# Appendix: A two-site model of the limiting current in a binary salt

## A.1 Premises and conventions

A planar cathode at $x=0$ is separated from a well-mixed solution at $x=d$ by a stagnant film. The solution contains one fully dissociated salt, with cations of charge number $z_+>0$ and anions of charge number $z_-<0$. Four premises are used.

1. The solution is dilute and at a uniform temperature $T$. Activities are proportional to concentrations, the diffusion coefficients $D_\pm$ are constant, and the mobilities follow from the Nernst–Einstein relation.
2. The film is in a steady state, without convection or homogeneous reactions.
3. The solution is electroneutral at every point, so the molar concentrations obey $z_+c_+=|z_-|c_-$.
4. Discharge of the cation to the metal is the sole electrode reaction.

Molar fluxes $J_k$, with $k=+,-$, are counted positive toward the cathode, that is, along $-x$. The electric potential $\phi$ of the solution is scaled as $\psi=F\phi/RT$, where $F$ is the Faraday constant and $R$ the gas constant. The Nernst–Planck equation then reads

$$
J_k=D_k\left(\frac{dc_k}{dx}+z_kc_k\frac{d\psi}{dx}\right). \tag{A1}
$$

The first term is diffusion and the second is migration. By premise 2 each flux is independent of $x$, and by premise 4 the anion flux vanishes. The current density is therefore $i=z_+FJ_+$, positive for deposition.

Superscripts $b$ and $s$ mark values in the bulk and at the cathode surface. If the migration term is dropped, the cation profile is linear, and the current reaches its largest value at $c_+^s=0$. This defines the pure diffusion value

$$
i_D=\frac{z_+FD_+c_+^b}{d}. \tag{A2}
$$

The general statement, obtained below first from two sites and then from the continuous film, is that migration raises the limiting current density to

$$
i_{\lim}=\gamma\, i_D,\qquad \gamma=1+\frac{z_+}{|z_-|}. \tag{A3}
$$

## A.2 Two sites and one link

A concentration difference needs at least two sites, and a neutral electrolyte needs at least two kinds of ion. The smallest model thus consists of a bulk site $b$ of fixed composition, a surface site $s$, and one link of length $d$ that carries both ions. Each site is electroneutral. The potential difference across the link is $\Delta\psi=\psi^b-\psi^s$, so a positive $\Delta\psi$ drives cations toward the cathode.

The flux law of the link is fixed by three requirements, each of which carries over a property of (A1):

- At given site concentrations the flux is a linear function of $\Delta\psi$, with a constant term.
- At $\Delta\psi=0$ it obeys Fick's law, $J_k=D_k(c_k^b-c_k^s)/d$.
- It vanishes when the ion has the same electrochemical potential on both sites, that is, when $\ln(c_k^b/c_k^s)+z_k\Delta\psi=0$.

The first two requirements give

$$
J_k=\frac{D_k}{d}\left(c_k^b-c_k^s+z_kL_k\,\Delta\psi\right), \tag{A4}
$$

where $L_k$ is a concentration that does not depend on $\Delta\psi$. Inserting $z_k\Delta\psi=-\ln(c_k^b/c_k^s)$ and setting the flux to zero determines it:

$$
L_k=\frac{c_k^b-c_k^s}{\ln(c_k^b/c_k^s)}. \tag{A5}
$$

The link concentration is the logarithmic mean of the two site concentrations, continued to their common value when they are equal. No adjustable quantity remains.

## A.3 Solution in closed form

Electroneutrality on both sites forces the two ions to be depleted by the same factor,

$$
u=\frac{c_+^s}{c_+^b}=\frac{c_-^s}{c_-^b},
$$

with $0<u<1$ during deposition. Their logarithmic means are then $L_k=c_k^b\,\ell$, with the common factor $\ell=(1-u)/\ln(1/u)$. Divide (A4) by $D_kc_k^b/d$ and write $j=i/i_D$. The cation equation and the condition $J_-=0$ become

$$
\begin{pmatrix}1& z_+\\ 1&-|z_-|\end{pmatrix}
\begin{pmatrix}1-u\\ \ell\,\Delta\psi\end{pmatrix}
=\begin{pmatrix}j\\ 0\end{pmatrix}. \tag{A6}
$$

This system is linear in the depletion $1-u$ and the migration variable $\ell\,\Delta\psi$. The coefficient $D_-$ has dropped out because it multiplies an expression that equals zero. The determinant is $-(z_++|z_-|)$, and inversion gives

$$
1-u=\frac{|z_-|}{z_++|z_-|}\,j,\qquad
\ell\,\Delta\psi=\frac{j}{z_++|z_-|}. \tag{A7}
$$

Solving the first relation for the current, and using the definition of $\ell$ in the second, yields

$$
i=\gamma\,i_D\,(1-u),\qquad
\Delta\psi=\frac{1}{|z_-|}\ln\frac1u. \tag{A8}
$$

Since $u$ is positive, the current is bounded by $\gamma i_D$ and approaches this bound as the surface site empties. This is (A3). In the same limit $\Delta\psi$ grows without bound and $\ell$ tends to zero, while their product tends to $1/|z_-|$. The migration flux therefore stays finite.

The two rows of (A6) show where the factor comes from. The second row says that the potential difference takes the value at which anion migration cancels anion diffusion. The same potential difference acts on the cation with the opposite sign and with a strength larger or smaller by the ratio $z_+/|z_-|$. Cation migration thus adds $z_+/|z_-|$ times the diffusion flux, at every current below the limit.

For a symmetric salt, $z_+=|z_-|$, the limiting current is twice the pure diffusion value. A monovalent cation with a divalent anion has $\gamma=3/2$. Zinc chloride, with $z_+=2$ and $z_-=-1$, has $\gamma=3$.

### Current against electrode potential

Take as a further premise that the electrode reaction is in equilibrium with the surface site, so that the Nernst equation holds there. Let $\eta$ be the potential of the cathode relative to an electrode of the same metal that sits at the bulk site and carries no current. It is the sum of the Nernst shift $(RT/z_+F)\ln u$ and the solution potential difference $\phi^s-\phi^b=-\Delta\phi$, where $\Delta\phi=(RT/F)\Delta\psi$. With (A8),

$$
\eta=\frac{RT}{F}\left(\frac1{z_+}+\frac1{|z_-|}\right)\ln u
=\frac{\gamma RT}{z_+F}\ln u, \tag{A9}
$$

which is negative for deposition. Eliminating $u$ gives

$$
i=\gamma\,i_D\left[1-\exp\left(\frac{z_+F\eta}{\gamma RT}\right)\right]. \tag{A10}
$$

Setting $\Delta\psi=0$ in the cation flux and in $\eta$ gives the pure diffusion curve, which is (A10) with $\gamma$ replaced by 1. Migration therefore stretches the current axis and the potential axis by the same factor $\gamma$. The slope at equilibrium, $di/d\eta=-z_+Fi_D/RT$, is the same for both curves.

## A.4 Numbers for zinc chloride

Consider a zinc cathode in ZnCl$_2$, taken as fully dissociated into Zn$^{2+}$ and Cl$^-$, with a bulk salt concentration of 10 mol/m³ at 300 K. The bulk chloride concentration is 20 mol/m³. The transport parameters are assumed round values: $D_+$ = 7 × 10⁻¹⁰ m²/s, $D_-$ = 2 × 10⁻⁹ m²/s and $d$ = 0.1 mm. The numbers that follow belong to this model electrolyte.

Equation (A2) gives $i_D$ = 13.5 A/m², and (A3) gives $i_{\lim}$ = 40.5 A/m². The limiting deposition rate $i_{\lim}/2F$ is 2.10 × 10⁻⁴ mol/(m² s). At $i=i_D$, where pure diffusion would have emptied the surface site, that site still holds 2/3 of the bulk concentration.

Equations (A8) and (A9) give the following steady states.

| $i/i_{\lim}$ | $i$ (A/m²) | $c_+^s$ (mol/m³) | $\Delta\phi$ (mV) | $\eta$ (mV) |
|---|---|---|---|---|
| 0.25 | 10.1 | 7.50 | 7.44 | −11.2 |
| 0.5 | 20.3 | 5 | 17.9 | −26.9 |
| 0.9 | 36.5 | 1 | 59.5 | −89.3 |
| 0.99 | 40.1 | 0.100 | 119 | −179 |

In each row the potential difference in the solution makes up 2/3 of $|\eta|$, and the Nernst shift makes up the rest. Half the limiting current flows at $\eta$ = −26.9 mV, whereas the pure diffusion curve reaches half of its own plateau at −8.96 mV.

The electrode potential $\eta$ is varied in the figure, which shows the current density (A10) and its pure diffusion counterpart for the model zinc chloride at $c_+^b$ = 10 mol/m³, $T$ = 300 K and $d$ = 0.1 mm. The two curves leave equilibrium with the same slope, but pure diffusion levels off at $i_D$ = 13.5 A/m², while with migration the current rises to $i_{\lim}$ = 40.5 A/m². Migration stretches both axes by $\gamma=3$, so the higher plateau is also approached over a range of potential three times as wide.

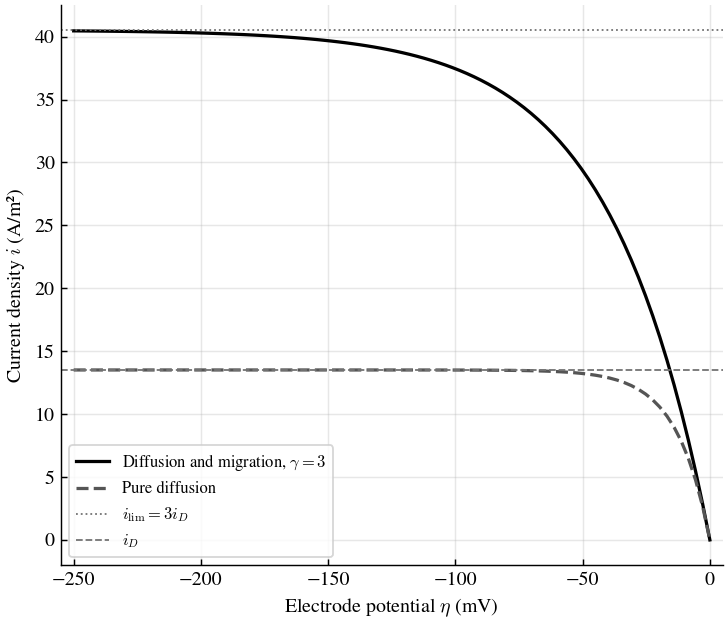

At half the limiting current, $u=1/2$ and $\Delta\psi=\ln 2$. The two terms of (A4) then take these values, in mol/(m² s) and positive toward the cathode.

| Ion | Diffusion | Migration | Net flux |
|---|---|---|---|
| Zn$^{2+}$ | 3.50 × 10⁻⁵ | 7.00 × 10⁻⁵ | 1.05 × 10⁻⁴ |
| Cl$^-$ | 2.00 × 10⁻⁴ | −2.00 × 10⁻⁴ | 0 |

The chloride terms cancel, and migration carries two of every three zinc ions across the link.

## A.5 Comparison with the continuous film

Return to (A1). The condition $J_-=0$, together with $c_-\propto c_+$, fixes the field at every point:

$$
\frac{d\psi}{dx}=\frac{1}{|z_-|\,c_+}\frac{dc_+}{dx}. \tag{A11}
$$

Substitution in the cation equation gives $J_+=\gamma D_+\,dc_+/dx$. Because $J_+$ is constant, the concentration is linear in $x$ and the potential is logarithmic in the concentration:

$$
c_+(x)=c_+^b\left[u+(1-u)\frac{x}{d}\right],\qquad
\psi(x)-\psi^b=\frac{1}{|z_-|}\ln\frac{c_+(x)}{c_+^b}. \tag{A12}
$$

The slope of the first expression gives $i=\gamma i_D(1-u)$, and the second, taken at $x=0$, gives $\Delta\psi=\ln(1/u)/|z_-|$. These are the two relations (A8). The two-site model thus reproduces the current and the potential difference of the film exactly, for any charge numbers and any $u$, and the limit $u\to0$ proves (A3) under premises 1 to 4.

The reason appears when (A1) is integrated across the film:

$$
\frac{J_kd}{D_k}=c_k^b-c_k^s+z_k\int_{\psi^s}^{\psi^b}c_k\,d\psi .
$$

By (A11), $c_k\,d\psi=dc_k/|z_-|$ for either ion. The integral is therefore $(c_k^b-c_k^s)/|z_-|$, which equals $L_k\Delta\psi$. The logarithmic mean is the average of the film concentration over the potential, and the link law (A4) is the integrated Nernst–Planck equation of the binary film.

Adding sites changes nothing. In a chain of links with lengths $d_n$ that sum to $d$, link $n$ obeys $J_+d_n=\gamma D_+(c_{+,n}-c_{+,n-1})$. The interior concentrations cancel in the sum over $n$, as do their logarithms in the sum of the potential differences, and (A8) is recovered.

### Form with the salt diffusion coefficient

For arbitrary anion flux the current is $i=F(z_+J_+-|z_-|J_-)$. Using it to eliminate the field from (A1) gives

$$
J_+=D_{\rm salt}\frac{dc_+}{dx}+\frac{t_+i}{z_+F},
$$

$$
D_{\rm salt}=\frac{(z_++|z_-|)D_+D_-}{z_+D_++|z_-|D_-},\qquad
t_+=\frac{z_+D_+}{z_+D_++|z_-|D_-}.
$$

The transference number $t_+$ is the share of the current carried by the cation in a solution of uniform composition. With $J_+=i/z_+F$, the limiting current becomes

$$
i_{\lim}=\frac{z_+FD_{\rm salt}\,c_+^b}{(1-t_+)\,d}. \tag{A13}
$$

Since $D_{\rm salt}/(1-t_+)=\gamma D_+$, this is again (A3), and the dependence on $D_-$ cancels. The model electrolyte has $D_{\rm salt}$ = 1.24 × 10⁻⁹ m²/s and $t_+$ = 0.412, for which (A13) returns 40.5 A/m². Here $t_+$ is smaller than the share 2/3 of the zinc flux that migration carries in the film, a share that is set by the charge numbers alone.

## A.6 The role of the binary composition

The common depletion factor $u$ follows from electroneutrality between two ions. To see what it contributes, add to the zinc chloride a salt MCl whose monovalent cation is not discharged, at a bulk concentration $\sigma c_+^b$ with $\sigma>0$. Electroneutrality now reads $2c_++c_{\rm M}=c_-$. Both inert ions have zero flux, so with $\psi^b=0$ equation (A1) gives

$$
c_{\rm M}=\sigma c_+^b\,e^{-\psi},\qquad c_-=(2+\sigma)\,c_+^b\,e^{\psi}.
$$

Divide (A1) by $D_k$ and sum over the three ions. The migration terms cancel by electroneutrality, leaving $J_+=D_+\,dC/dx$ for the total concentration $C=c_++c_{\rm M}+c_-$. Hence $J_+=D_+(C^b-C^s)/d$, with $C^b=(3+2\sigma)c_+^b$.

Both $c_+=(c_--c_{\rm M})/2$ and $C=(3c_-+c_{\rm M})/2$ increase with $\psi$ wherever $c_+\ge0$, so the current is largest at $c_+^s=0$. There the two inert ions have the same concentration $c_+^b\sqrt{\sigma(\sigma+2)}$, the potential difference is $\Delta\psi=\tfrac12\ln(1+2/\sigma)$, and

$$
\frac{i_{\lim}}{i_D}=3+2\sigma-2\sqrt{\sigma(\sigma+2)}. \tag{A14}
$$

This ratio tends to the binary value 3 as $\sigma\to0$. It is 1.54 at $\sigma$ = 1 and 1.09 at $\sigma$ = 10, and it tends to 1 as $\sigma\to\infty$. The reference value $i_D$ is thus the limiting current in an infinite excess of inert salt, at unchanged $D_+$ and $d$.

In the two-site model the inert ions obey the same Boltzmann relations, so $\Delta\psi$ has the same finite value when the surface site empties of zinc. It multiplies a logarithmic mean $L_+$ that tends to zero, and (A4) gives $i\to i_D$ for every $\sigma>0$. The film value (A14) is larger, because $\sqrt{\sigma(\sigma+2)}<\sigma+1$. The agreement of one link with the whole film, and the factor $1+z_+/|z_-|$ itself, therefore rest on the binary composition, in which both ions are depleted in the same proportion.